# Gate-length extrapolation of parasitic capacitance

A set of gates that differ in length can be used to separate the capacitance that grows with gate area from the capacitance that belongs to the gate edges. The measured capacitance is plotted against length, and the straight line is continued to zero length. If the length on the axis differs from the electrical length by a constant, the intercept differs from the parasitic capacitance by the product of the slope and that constant. This section derives the result, shows why the same line cannot reveal the error, and obtains a correction from two charge states of a fully depleted silicon-on-insulator (SOI) capacitor.

## Premises and conventions

The gate capacitance is the small-signal quantity

$$
C_{gg}=\frac{\partial Q_g}{\partial V_g},
$$

where $Q_g$ is the gate charge and all other terminals are held at fixed potential. The gate has width $W$ and electrical length $L_\mathrm{eff}$, here identified with the physical length of the gate electrode. The coordinate $x$ runs along the length from $0$ to $L_\mathrm{eff}$. The following premises are used.

1. Under the gate, the incremental charge per unit area and unit gate voltage is $c(x)$, which does not vary along the width.
2. Farther than a distance $a$ from both gate edges, $c(x)$ equals a constant $C_i$. All gates satisfy $L_\mathrm{eff}\ge 2a$.
3. The local capacitance near each edge depends on the distance from that edge and not on the gate length.
4. The side walls and top of the gate contribute a capacitance $C_\mathrm{side}$ that does not depend on gate length.
5. The mask length $L_m$ is known, and
$$
L_\mathrm{eff}=L_m-\Delta L .
$$
The length bias $\Delta L$ is the same for all gates unless stated otherwise. A positive $\Delta L$ means a gate shorter than its mask length.

## The area term and the edge excess

Let $u$ be the distance from an edge, and write the local capacitance near the left and right edges as $C_i+e_l(u)$ and $C_i+e_r(u)$. By premise 2 the excesses $e_l$ and $e_r$ vanish for $u>a$. Since $L_\mathrm{eff}\ge2a$, the two edge regions do not overlap, and the integral over the gate splits into three parts:

$$
\int_0^{L_\mathrm{eff}}c\,dx
=\int_0^a\left[C_i+e_l(u)\right]du
+C_i(L_\mathrm{eff}-2a)
+\int_0^a\left[C_i+e_r(u)\right]du .
$$

The constant terms add to $C_iL_\mathrm{eff}$. Multiplication by $W$ and addition of $C_\mathrm{side}$ give

$$
C_{gg}=C_iWL_\mathrm{eff}+C_\mathrm{par},
\qquad
C_\mathrm{par}=C_\mathrm{side}+W\int_0^a\left[e_l(u)+e_r(u)\right]du .
$$

By premises 3 and 4, $C_\mathrm{par}$ is independent of gate length. It is an excess: the total capacitance minus the capacitance that the gate would have if $C_i$ extended to both of its edges. Its value therefore refers to the chosen definition of $L_\mathrm{eff}$. If the reference length were reduced by $\delta$ at unchanged total capacitance, the excess would have to increase by $C_iW\delta$.

## The intercept in mask length

Define the slope $s=C_iW$. Substitution of the length relation gives

$$
C_{gg}(L_m)=s(L_m-\Delta L)+C_\mathrm{par}
=sL_m+\left(C_\mathrm{par}-s\Delta L\right).
$$

The intercept at $L_m=0$ is thus

$$
b=C_\mathrm{par}-C_iW\Delta L .
$$

If $b$ is reported as the parasitic capacitance, the error is

$$
\boxed{\,b-C_\mathrm{par}=-C_iW\Delta L\,}.
$$

For $\Delta L>0$ the parasitic capacitance is underestimated; for $\Delta L<0$ it is overestimated. The intercept is an algebraic continuation of a relation derived for $L_\mathrm{eff}\ge2a$. It does not describe a gate of zero mask length.

The relative error takes a compact form with the equivalent parasitic length

$$
\ell_\mathrm{par}=\frac{C_\mathrm{par}}{C_iW},
\qquad
\frac{b-C_\mathrm{par}}{C_\mathrm{par}}=-\frac{\Delta L}{\ell_\mathrm{par}} .
$$

Here $\ell_\mathrm{par}$ is the length of gate whose area capacitance equals the parasitic capacitance. The relative error compares the bias with this length, not with the lengths of the measured gates. If $\Delta L>\ell_\mathrm{par}>0$, the intercept is negative although $C_\mathrm{par}$ is positive.

The error also enters the area part. Subtracting $b$ from the measured capacitance leaves

$$
C_{gg}-b=sL_m=s(L_\mathrm{eff}+\Delta L),
$$

whereas the true area part is $sL_\mathrm{eff}$. The area part is overestimated by $s\Delta L$, or by the fraction $\Delta L/L_\mathrm{eff}$. The two errors have opposite signs and equal magnitudes, because their sum must reproduce the same total capacitance.

## Why a good straight line does not reveal the bias

For any length $\delta$, replace

$$
\Delta L\rightarrow\Delta L+\delta,
\qquad
C_\mathrm{par}\rightarrow C_\mathrm{par}+s\delta .
$$

The predicted capacitance becomes

$$
s(L_m-\Delta L-\delta)+C_\mathrm{par}+s\delta
=s(L_m-\Delta L)+C_\mathrm{par}.
$$

It is unchanged for each $L_m$. A whole family of pairs $(C_\mathrm{par},\Delta L)$ therefore produces identical data. More gate lengths at the same charge state cannot select one pair from this family.

The derivatives of the prediction show the same fact. With respect to $s$, $C_\mathrm{par}$ and $\Delta L$ they are

$$
L_m-\Delta L,\qquad 1,\qquad -s .
$$

The third is $-s$ times the second at each length. The sensitivity matrix has two independent columns when at least two lengths differ, so the data determine two combinations of the three parameters: $s$ and $C_\mathrm{par}-s\Delta L$.

Changing the width does not remove this ambiguity for the part of the parasitic capacitance that is proportional to width. Let $C_\mathrm{par}=c_eW+C_0$, with $c_e$ and $C_0$ independent of width. Then

$$
b(W)=W(c_e-C_i\Delta L)+C_0 .
$$

A series of widths yields $C_0$ and the combination $c_e-C_i\Delta L$, but it does not separate $c_e$ from $\Delta L$.

## Least-squares intercept and unequal biases

Now let gate $j$ have mask length $L_j$, length bias $D_j$ and capacitance reading error $\eta_j$. The reading is

$$
C_j=s(L_j-D_j)+C_\mathrm{par}+\eta_j,
\qquad j=1,\ldots,N .
$$

An unweighted fit minimizes

$$
\sum_{j=1}^{N}(C_j-\hat b-\hat sL_j)^2 .
$$

Setting its derivatives with respect to $\hat b$ and $\hat s$ to zero gives

$$
\sum_j(C_j-\hat b-\hat sL_j)=0,
\qquad
\sum_jL_j(C_j-\hat b-\hat sL_j)=0 .
$$

Let $\bar L$ and $\bar C$ be the means of $L_j$ and $C_j$, and let $S=\sum_j(L_j-\bar L)^2$, with at least two distinct lengths so that $S>0$. The first equation gives $\hat b=\bar C-\hat s\bar L$. Inserting this into the second gives

$$
\hat s=\frac{1}{S}\sum_j(L_j-\bar L)C_j .
$$

The intercept is then a weighted sum of the readings:

$$
\hat b=\sum_jw_jC_j,
\qquad
w_j=\frac1N-\frac{\bar L(L_j-\bar L)}{S}.
$$

Because $\sum_j(L_j-\bar L)=0$ and $\sum_jL_j(L_j-\bar L)=S$, the weights obey

$$
\sum_jw_j=1,
\qquad
\sum_jw_jL_j=\bar L-\bar L=0 .
$$

Substitution of the readings gives the error for arbitrary individual biases:

$$
\hat b-C_\mathrm{par}
=-s\sum_jw_jD_j+\sum_jw_j\eta_j .
$$

Three cases follow.

**Common bias.** If $D_j=\Delta L$, the first sum is $\Delta L$. Without reading errors, the fitted intercept is $C_\mathrm{par}-s\Delta L$ for any selection of lengths with $S>0$. All residuals vanish, so the quality of the fit carries no information about $\Delta L$.

**Bias with a part proportional to length.** Let $D_j=D_0+\kappa L_j$ with $\kappa<1$. Since $\sum_jw_jL_j=0$, the noise-free intercept is $C_\mathrm{par}-sD_0$. The proportional part enters the slope instead, $\hat s=s(1-\kappa)$. The electrical length vanishes at $L_m=D_0/(1-\kappa)$, and the fitted line has the value $C_\mathrm{par}$ there.

**Random bias around a common mean.** Let $D_j=\Delta L+\xi_j$. Let the $\xi_j$ and $\eta_j$ be mutually independent, with zero means and standard deviations $\sigma_L$ and $\sigma_C$. The mean intercept remains $C_\mathrm{par}-s\Delta L$. Its variance is

$$
\sigma_b^2=(s^2\sigma_L^2+\sigma_C^2)\sum_jw_j^2 .
$$

In the square of $w_j$ the cross term sums to zero, and the last term sums to $\bar L^2/S$. Hence

$$
\sigma_b^2=(s^2\sigma_L^2+\sigma_C^2)
\left(\frac1N+\frac{\bar L^2}{S}\right).
$$

If the intercepts of $M$ independent sets with the same lengths and the same $\Delta L$ are averaged, the mean-square error is

$$
\left\langle(\bar b-C_\mathrm{par})^2\right\rangle
=s^2\Delta L^2+\frac{\sigma_b^2}{M}.
$$

Averaging reduces the second term. The first term remains in the limit $M\to\infty$.

## Correction with a known bias

For a common bias, the parasitic capacitance is the value of the line at $L_m=\Delta L$, where the continued electrical length is zero:

$$
C_\mathrm{par}=b+s\Delta L .
$$

Suppose that an independent length measurement supplies $\Delta L+u$, where $u$ is its error. The corrected value from a noise-free line is

$$
b+s(\Delta L+u)=C_\mathrm{par}+su .
$$

The correction thus replaces the error $-s\Delta L$ by $su$. It reduces the magnitude of the error when $|u|<|\Delta L|$.

## Two charge states of a fully depleted SOI capacitor

A second line with a different slope can supply the missing equation. Consider a gate dielectric, a silicon film and a buried dielectric above a conducting substrate at fixed potential. Their capacitances per unit area are

$$
C_f=\frac{\varepsilon_f}{t_f},\qquad
C_s=\frac{\varepsilon_s}{t_s},\qquad
C_b=\frac{\varepsilon_b}{t_b},
$$

where $\varepsilon$ denotes absolute permittivity and $t$ thickness. Contacts at fixed potential can supply mobile charge to the film.

**Inverted state.** The mobile charge is modeled as a sheet at the front interface that holds the interface potential fixed during a small change $dV_g$. The whole voltage change then falls across the gate dielectric. The area capacitance is $C_1=C_f$.

**Depleted state.** The film contains no mobile charge, and its fixed charge does not change with $V_g$. By Gauss's law the incremental displacement $dq$ has the same magnitude in all three layers. The incremental voltages add:

$$
dV_g=dq\left(\frac1{C_f}+\frac1{C_s}+\frac1{C_b}\right),
\qquad
C_2=\left(\frac1{C_f}+\frac1{C_s}+\frac1{C_b}\right)^{-1}.
$$

All three capacitances are positive, so $C_2<C_f=C_1$. The slopes $s_1=C_1W$ and $s_2=C_2W$ therefore differ.

Assume first that $C_\mathrm{par}$ and $\Delta L$ are the same in both states. The intercepts are

$$
b_1=C_\mathrm{par}-s_1\Delta L,
\qquad
b_2=C_\mathrm{par}-s_2\Delta L .
$$

Subtraction eliminates $C_\mathrm{par}$, and back-substitution gives it:

$$
\Delta L=\frac{b_2-b_1}{s_1-s_2},
\qquad
C_\mathrm{par}=\frac{s_1b_2-s_2b_1}{s_1-s_2}.
$$

These are the coordinates of the point where the two lines cross.

The premise of equal parasitics can be relaxed to find its influence. Let the parasitic capacitance be $C_\mathrm{par}$ in the inverted state and $C_\mathrm{par}+\epsilon$ in the depleted state. Then $b_2$ increases by $\epsilon$, and the crossing point gives

$$
\widehat{\Delta L}=\Delta L+\frac{\epsilon}{s_1-s_2},
\qquad
\widehat C_\mathrm{par}=C_\mathrm{par}+\frac{s_1}{s_1-s_2}\,\epsilon .
$$

The crossing has a smaller error than the intercept of the inverted-state line when

$$
|\epsilon|<(s_1-s_2)|\Delta L| .
$$

The second charge state removes the ambiguity through a premise about the parasitic capacitance, and this inequality states how well that premise must hold.

## Numerical illustration: a bias of 2 nm

Consider model fully depleted SOI capacitors with total gate width 100 µm and length bias $\Delta L=$ 2 nm. The assumed relative permittivities of the gate dielectric, film and buried dielectric are 4, 12 and 4. Their assumed thicknesses are 1.5 nm, 6 nm and 20 nm. The assumed parasitic capacitance is 40 fF in both charge states, and the assumed edge reach is $a=$ 40 nm. The shortest gate below satisfies $L_\mathrm{eff}\ge2a$.

The layer formulas give $C_1=$ 23.6 fF/µm² and $C_2=$ 1.51 fF/µm². Multiplication by the width gives slopes $s_1=$ 2.36 fF/nm and $s_2=$ 0.151 fF/nm. The noise-free model readings are as follows.

| $L_m$ (nm) | $L_\mathrm{eff}$ (nm) | Inverted $C_{gg}$ (fF) | Depleted $C_{gg}$ (fF) |
|---:|---:|---:|---:|
| 100 | 98 | 271.4 | 54.8 |
| 150 | 148 | 389.4 | 62.3 |
| 200 | 198 | 507.5 | 69.8 |
| 300 | 298 | 743.6 | 84.9 |

The inverted-state line has the intercept

$$
b_1=C_\mathrm{par}-s_1\Delta L,
$$

which equals 35.3 fF. The error is −4.72 fF, or −11.8 percent of the parasitic capacitance. The equivalent parasitic length is 16.9 nm. For the shortest gate, the area part is overestimated by 2.04 percent.

To compare this shift with random error, assume a reading error of standard deviation $\sigma_C=$ 0.5 fF and a length variation of standard deviation $\sigma_L=$ 0.2 nm, independent between gates. For the four lengths, the intercept then has the standard deviation $\sigma_b=$ 0.937 fF. The magnitude of the systematic shift exceeds three times this value.

The depleted-state line has the intercept 39.7 fF. The two noise-free lines cross at $L_m=$ 2 nm and $C_{gg}=$ 40 fF, which recovers the length bias and the parasitic capacitance of the model.

If the depleted-state parasitic capacitance is instead larger by an assumed $\epsilon=$ 1 fF, the crossing gives a length bias of 2.45 nm and a parasitic capacitance of 41.1 fF. Its error is 1.07 fF. The permitted magnitude of $\epsilon$ for an improvement over the inverted-state intercept is 4.42 fF, so the crossing has a smaller error than that intercept in this model.

The steep inverted-state line crosses the nearly flat depleted-state line at $L_m=\Delta L$ and $C_{gg}=C_\mathrm{par}$, while raising the depleted-state line by $\epsilon$ moves the crossing to a larger length and a larger capacitance. The lines are the noise-free model lines continued to zero mask length, for $W=$ 100 µm, $\Delta L=$ 2 nm, $C_\mathrm{par}=$ 40 fF, $\epsilon=$ 1 fF and the layers given above. At $L_m=0$ the inverted-state line lies farther below $C_\mathrm{par}$ than the shifted crossing lies above it.

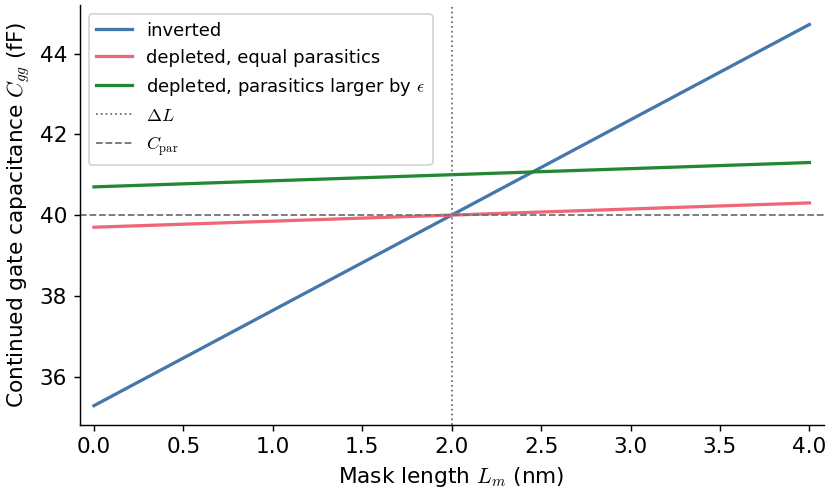

